Two sites, each with a 20 meV wide level, sit between two leads; electron repulsion is ignored. Hopping between the sites splits their common level into two, 10 meV above and below. Electrons push on two slow coordinates; around a small loop, their work is the loop's area times the force's curl. A simple estimate makes this curl proportional to bias, ignoring temperature and level position.

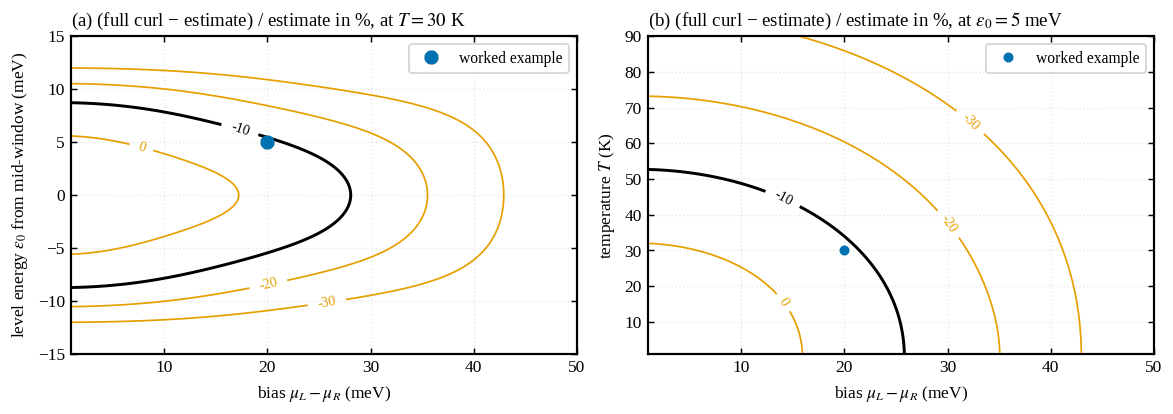

**Examiner:** We tolerate 10% error. How much bias is allowed at 30 K?

**Student:** In (a), the black curve is the limit. It reaches 28 meV for a level at mid-window, less off-centre.

**Examiner:** Now (b), with the level 5 meV off-centre. At tiny bias, does cooling always help?

**Student:** Yes, the error shrinks to nothing at absolute zero.

**Examiner:** Follow the left edge down from the black curve.

**Student:** The error vanishes at the innermost curve, well above absolute zero. Below that, it turns positive.

**Examiner:** It reaches +9%. The estimate uses electrons midway between the split levels. Those 5 meV away, nearer one, contribute 9% more.

**Student:** Warming brings in electrons from farther away, which contribute less. At the zero curve, the two errors cancel.

**Examiner:** So your range for this level?

**Student:** Inside the black curve: up to about 26 meV when cold, but only about 21 meV at 30 K.